# Signal gain of charge-latched spin readout

**Student:** Two holes sit in dots 1 and 2, and I want to know whether their spins form a singlet or a triplet. A charge sensor registers charge, not spin. What does latching add?

**Lecturer:** It changes which two charge states the sensor has to tell apart. Write $(N_1,N_2)$ for the numbers of holes in the dots. The sensor is linear: at fixed gate voltages its output is

$$y(N_1,N_2)=y_0+s_1N_1+s_2N_2 .$$

Here $s_i$ is the change of output when one hole moves from the reservoir into dot $i$. I take $s_1$ and $s_2$ to be nonzero and of equal sign. The signal is the absolute difference between the outputs for the two spin outcomes.

**Student:** Then start with ordinary readout, without latching.

**Lecturer:** The gates are set so that a singlet in $(1,1)$ passes to $(0,2)$, while a triplet is held in $(1,1)$ by Pauli blockade. The premise is that tunnelling between the dots conserves spin and that the triplet of $(0,2)$ lies too high to be reached. The two outputs differ by

$$y(1,1)-y(0,2)=(s_1+s_2)-2s_2=s_1-s_2 .$$

The interdot signal is therefore $\Delta_{\rm int}=|s_1-s_2|$. One hole has changed dots, and the sensor registers the difference of its two influences.

**Student:** So equal influences would give no signal at all, although a hole has moved.

**Lecturer:** Yes, $s_1=s_2$ gives $\Delta_{\rm int}=0$. Latching removes this subtraction. Let dot 2 exchange holes with a reservoir, and let dot 1 have no reservoir of its own. Choose a readout point where $(1,2)$ has the lowest energy. The two spin outcomes then develop differently:

- Triplet: the pair is held in $(1,1)$, a hole enters dot 2, and the state becomes $(1,2)$.
- Singlet: the pair passes to $(0,2)$. To reach $(1,2)$ it would need a hole in dot 1, which has no reservoir. It stays in $(0,2)$.

## Which dot carries the signal?

**Student:** I object. The extra hole enters dot 2. Shouldn't the signal be $|s_2|$?

**Lecturer:** The change in time within the triplet branch is indeed $y(1,2)-y(1,1)=s_2$. But readout compares the final states of the two branches:

$$y(1,2)-y(0,2)=(s_1+2s_2)-2s_2=s_1 .$$

Both final states hold two holes in dot 2, so its contribution cancels. They differ by one hole in dot 1, and the latched signal is $\Delta_{\rm lat}=|s_1|$.

**Student:** The hole also left the reservoir. Is that counted?

**Lecturer:** It is contained in the definition of $s_i$, which refers to moving a hole from the reservoir into the dot. The gate voltages are the same for both outcomes, so their direct effect on the sensor sits in $y_0$ and cancels.

## Does a suitable readout point exist?

**Student:** You need $(1,2)$ to be lowest, yet $(0,2)$ must survive and the singlet must still prefer $(0,2)$ to $(1,1)$. Can all of that hold at once?

**Lecturer:** Let us test it in the constant-interaction model. Take equal charging energies $U$, a mutual charging energy $U_m>0$, and gate-controlled well depths $\mu_1,\mu_2$ measured from the reservoir's hole Fermi level:

$$E(N_1,N_2)=\frac U2\left[N_1(N_1-1)+N_2(N_2-1)\right]+U_mN_1N_2-\mu_1N_1-\mu_2N_2 .$$

This is the energy for the singlet when $(N_1,N_2)=(0,2)$. The triplet of $(0,2)$ lies higher by $\Delta_{ST}>0$. In $(1,1)$ I neglect the singlet–triplet splitting, which is the premise of weak interdot tunnelling. Now write

$$\mu_2=\mu_1+U-U_m+\delta .$$

Substitution gives the energy released when the singlet changes dots:

$$E(1,1)-E(0,2)=\mu_2-\mu_1-U+U_m=\delta .$$

For the triplet the same move releases $\delta-\Delta_{ST}$. Blockade with singlet transfer therefore requires $0<\delta<\Delta_{ST}$.

**Student:** And the latching step?

**Lecturer:** The state $(1,2)$ must lie below $(0,2)$:

$$E(0,2)-E(1,2)=\mu_1-2U_m>0 .$$

Since $(1,1)$ lies above $(0,2)$ by $\delta$, loading a hole from $(1,1)$ into $(1,2)$ is then downhill too. The singlet's state $(0,2)$ must also be stable against exchange through dot 2:

$$E(0,1)-E(0,2)=\mu_1-U_m+\delta>0,$$

$$E(0,3)-E(0,2)=U+U_m-\mu_1-\delta>0 .$$

The first of these follows from $\mu_1>2U_m$. The second sets an upper limit, so the window is

$$2U_m<\mu_1<U+U_m-\delta .$$

It is open if $U_m+\delta<U$.

**Student:** You have protected $(0,2)$. What stops the loaded state $(1,2)$ from moving on?

**Lecturer:** Check each single-hole move open to it. Removing a hole from dot 2 leads back to $(1,1)$, which is uphill. Adding one costs

$$E(1,3)-E(1,2)=U+2U_m-\mu_1-\delta ,$$

which exceeds the positive quantity $U+U_m-\mu_1-\delta$ by $U_m$. The interdot moves cost

$$E(2,1)-E(1,2)=U-U_m+\delta,\qquad E(0,3)-E(1,2)=U-U_m-\delta .$$

Both are positive when $U_m+\delta<U$. The required point exists in this model.

**Student:** But $(0,2)$ still lies above $(1,2)$. It could climb to $(1,1)$ and then load a hole.

**Lecturer:** That route starts with an uphill step of $\delta$, and a second-order process could pass through the same intermediate state. So we need premises about times, with the thermal energy small compared with the energy gaps:

1. Singlet transfer between the dots is much faster than loading from the reservoir.
2. Loading is much faster than relaxation of the blocked triplet.
3. The state $(0,2)$ outlives loading and the subsequent measurement.

Under these premises the spin outcome is mapped onto $(1,2)$ or $(0,2)$ and stays there while the sensor is read.

## The gain

**Student:** Then the gain is just a ratio?

**Lecturer:** Yes. Let the sensor have the same slope at both readout points, so that $s_1$ and $s_2$ have the same values in both schemes. For $s_1\ne s_2$,

$$G=\frac{\Delta_{\rm lat}}{\Delta_{\rm int}}=\frac{|s_1|}{|s_1-s_2|}=\frac{1}{|1-s_2/s_1|} .$$

Now let the shifts follow one power law, $s_i=A/r_i^{\,n}$, with the same $A$ for both dots, $n>0$, and $r_i$ the distance from dot $i$ to the sensor. Then

$$\frac{s_2}{s_1}=\frac{A/r_2^{\,n}}{A/r_1^{\,n}}=\left(\frac{r_1}{r_2}\right)^n,$$

and hence

$$\boxed{G=\frac{1}{\left|1-(r_1/r_2)^n\right|}}$$

**Student:** You call it a gain. Is it greater than one?

**Lecturer:** Set $x=(r_1/r_2)^n$. If dot 1 is the nearer dot, then $0<x<1$, the denominator lies between 0 and 1, and $G>1$. If dot 1 is the farther dot, then $x>1$ and $G=1/(x-1)$. This exceeds one if $x<2$, that is, if

$$r_1<2^{1/n}r_2 .$$

For $n=3$ the limiting ratio $r_1/r_2$ is 1.26. Beyond it, latching that leaves the difference in the far dot reduces the signal.

**Student:** Suppose dot 1 is nearer, but my latching scheme leaves the difference in dot 2. How much do I lose?

**Lecturer:** The latched signal is then $|s_2|$, and its ratio to the interdot signal is

$$G'=\frac{|s_2|}{|s_1-s_2|}=\frac{x}{1-x}=\frac{1}{1-x}-1=G-1 .$$

You lose one whole interdot signal. With the sequence described above, the larger signal is obtained when the reservoir is connected to the dot farther from the sensor, because the final difference then sits in the nearer dot.

## Where the exponent 3 comes from

**Student:** A point charge has a potential that falls as $1/r$. Why should I accept $n=3$?

**Lecturer:** Because the gates screen the charge. Model them as one flat conductor at $z=0$, held at fixed potential. Below it lies a uniform dielectric of permittivity $\varepsilon$, which fills the half-space. The dots and a point-like sensor all lie at depth $d$. The sensor responds to the potential change at its position, with constant slope $g$.

A hole of charge $e$ at depth $d$ induces charge on the conductor. By the method of images, the potential change in the dielectric is that of the hole plus a charge $-e$ at height $d$ above the plane. On the plane both charges are equally distant, so their potentials cancel, as the fixed gate potential demands. The solution is unique for this boundary condition and a potential that vanishes far away.

**Student:** The sensor is at lateral distance $r$ and at the same depth. So the hole is at distance $r$, and the image is at distance $\sqrt{r^2+4d^2}$.

**Lecturer:** Right. The potential change at the sensor is

$$\phi(r)=\frac{e}{4\pi\varepsilon}\left(\frac1r-\frac{1}{\sqrt{r^2+4d^2}}\right).$$

For $2d<r$, expand the second term in powers of $4d^2/r^2$:

$$\frac{1}{\sqrt{r^2+4d^2}}=\frac1r\left(1-\frac{2d^2}{r^2}+\frac{6d^4}{r^4}-\dots\right).$$

The terms in $1/r$ cancel, and

$$\phi(r)=\frac{e\,d^2}{2\pi\varepsilon\,r^3}\left(1-\frac{3d^2}{r^2}+\dots\right).$$

To leading order in $d/r$, the shift is $s=g\phi=A/r^3$ with $A=g e d^2/(2\pi\varepsilon)$. That is the power law with $n=3$.

**Student:** The permittivity of germanium sits in $A$. Don't we need it?

**Lecturer:** Not for the gain. Both shifts contain the same factor $g/\varepsilon$, and it cancels in $s_2/s_1$. It would be needed to predict the size of $s_1$ from the slope $g$.

## Gain is not signal

**Student:** Let me try to break the formula. I move the sensor far away, so that $r_1/r_2$ approaches one. The gain grows without limit. Should I build it that way?

**Lecturer:** Follow both signals separately. Let $r_2=r_1+\eta$ with $0<\eta\ll r_1$. To first order in $\eta/r_1$,

$$\left(\frac{r_1}{r_2}\right)^n=\left(1+\frac{\eta}{r_1}\right)^{-n}\simeq1-\frac{n\eta}{r_1},
\qquad G\simeq\frac{r_1}{n\eta} .$$

The two signals are

$$\Delta_{\rm lat}=\frac{|A|}{r_1^{\,n}},\qquad \Delta_{\rm int}\simeq\frac{n|A|\eta}{r_1^{\,n+1}} .$$

At fixed $\eta$ both fall as $r_1$ grows. The interdot signal falls by one more power of distance, and that is why the ratio rises. A larger gain obtained by moving the sensor away comes with a smaller latched signal.

Both signals fall as the sensor moves away, but the interdot signal falls faster, so the vertical gap between the curves widens; on the logarithmic scale this gap is the gain. The curves show the two signals for $n=3$ against $r_1/\eta$, with $A$ and $\eta$ held fixed and $r_2=r_1+\eta$ used without expansion.

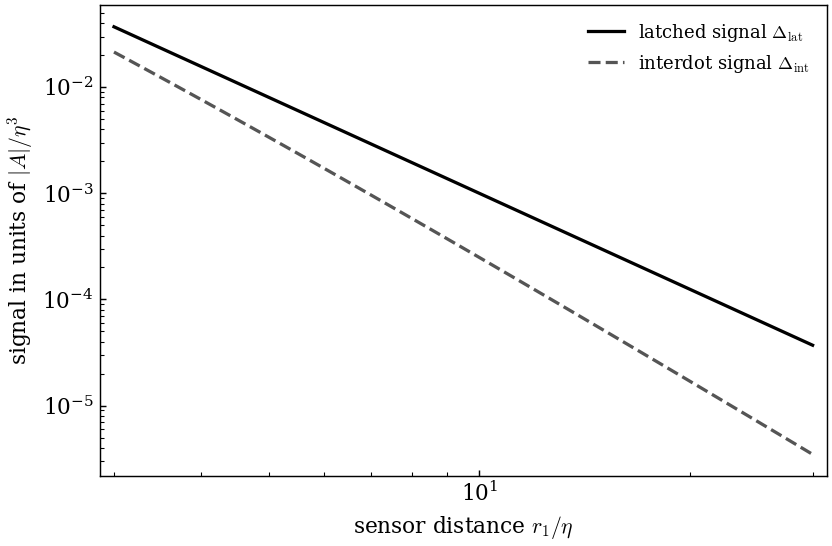

**Student:** So for a given sensor position, what does the gain buy me?

**Lecturer:** Measurement time, if the noise is white. Let the output noise $\xi(t)$ have zero mean and correlation $\langle\xi(t)\xi(t')\rangle=D\,\delta(t-t')$, with the same $D$ in both schemes. Averaging over a time $T$ leaves the variance

$$\frac1{T^2}\int_0^T\!\!\int_0^T D\,\delta(t-t')\,dt\,dt'=\frac DT .$$

A signal $\Delta$ then has the signal-to-noise ratio $\rho=\Delta\sqrt{T/D}$. Solving for the time gives $T=\rho^2D/\Delta^2$. For equal $\rho$,

$$\frac{T_{\rm int}}{T_{\rm lat}}=\left(\frac{\Delta_{\rm lat}}{\Delta_{\rm int}}\right)^2=G^2 .$$

These are averaging times. The time spent on loading the latched state is separate.

## Numerical illustration: a gate-screened Ge hole array

**Student:** Give me one layout, with numbers.

**Lecturer:** Take a model Ge hole array under the conducting gate plane. Its assumed parameters are a dot pitch $a=$ 150 nm, a distance $r_1=$ 300 nm from the sensor to dot 1, and a depth $d=$ 30 nm. Dot 2 is displaced from dot 1 by one pitch, at right angles to the line from the sensor to dot 1. I also assume a sensor output shift $s_1=$ 1 mV.

**Student:** Pythagoras gives the second distance:

$$r_2=\sqrt{r_1^2+a^2},$$

which is 335 nm. With $n=3$, the ratio of the shifts $(r_1/r_2)^3$ is 0.716.

**Lecturer:** Now compare the two schemes:

| Quantity | Value |
|---|---|
| Shift $s_2$ | 0.716 mV |
| Interdot signal $s_1-s_2$ | 0.284 mV |
| Latched signal $s_1$ | 1 mV |
| Gain $G$ | 3.52 |
| Ratio of averaging times $G^2$ | 12.4 |

**Student:** One last objection. You dropped the higher terms in $d/r$. The gain contains a difference of similar numbers, so couldn't a small error in the shifts grow?

**Lecturer:** We can check by putting the full image potential into $G=1/|1-\phi(r_2)/\phi(r_1)|$. The result is 3.57, which is 1.5 percent above the power-law value. For this model array, latching raises the readout signal by a factor of 3.52 under the $1/r^3$ law.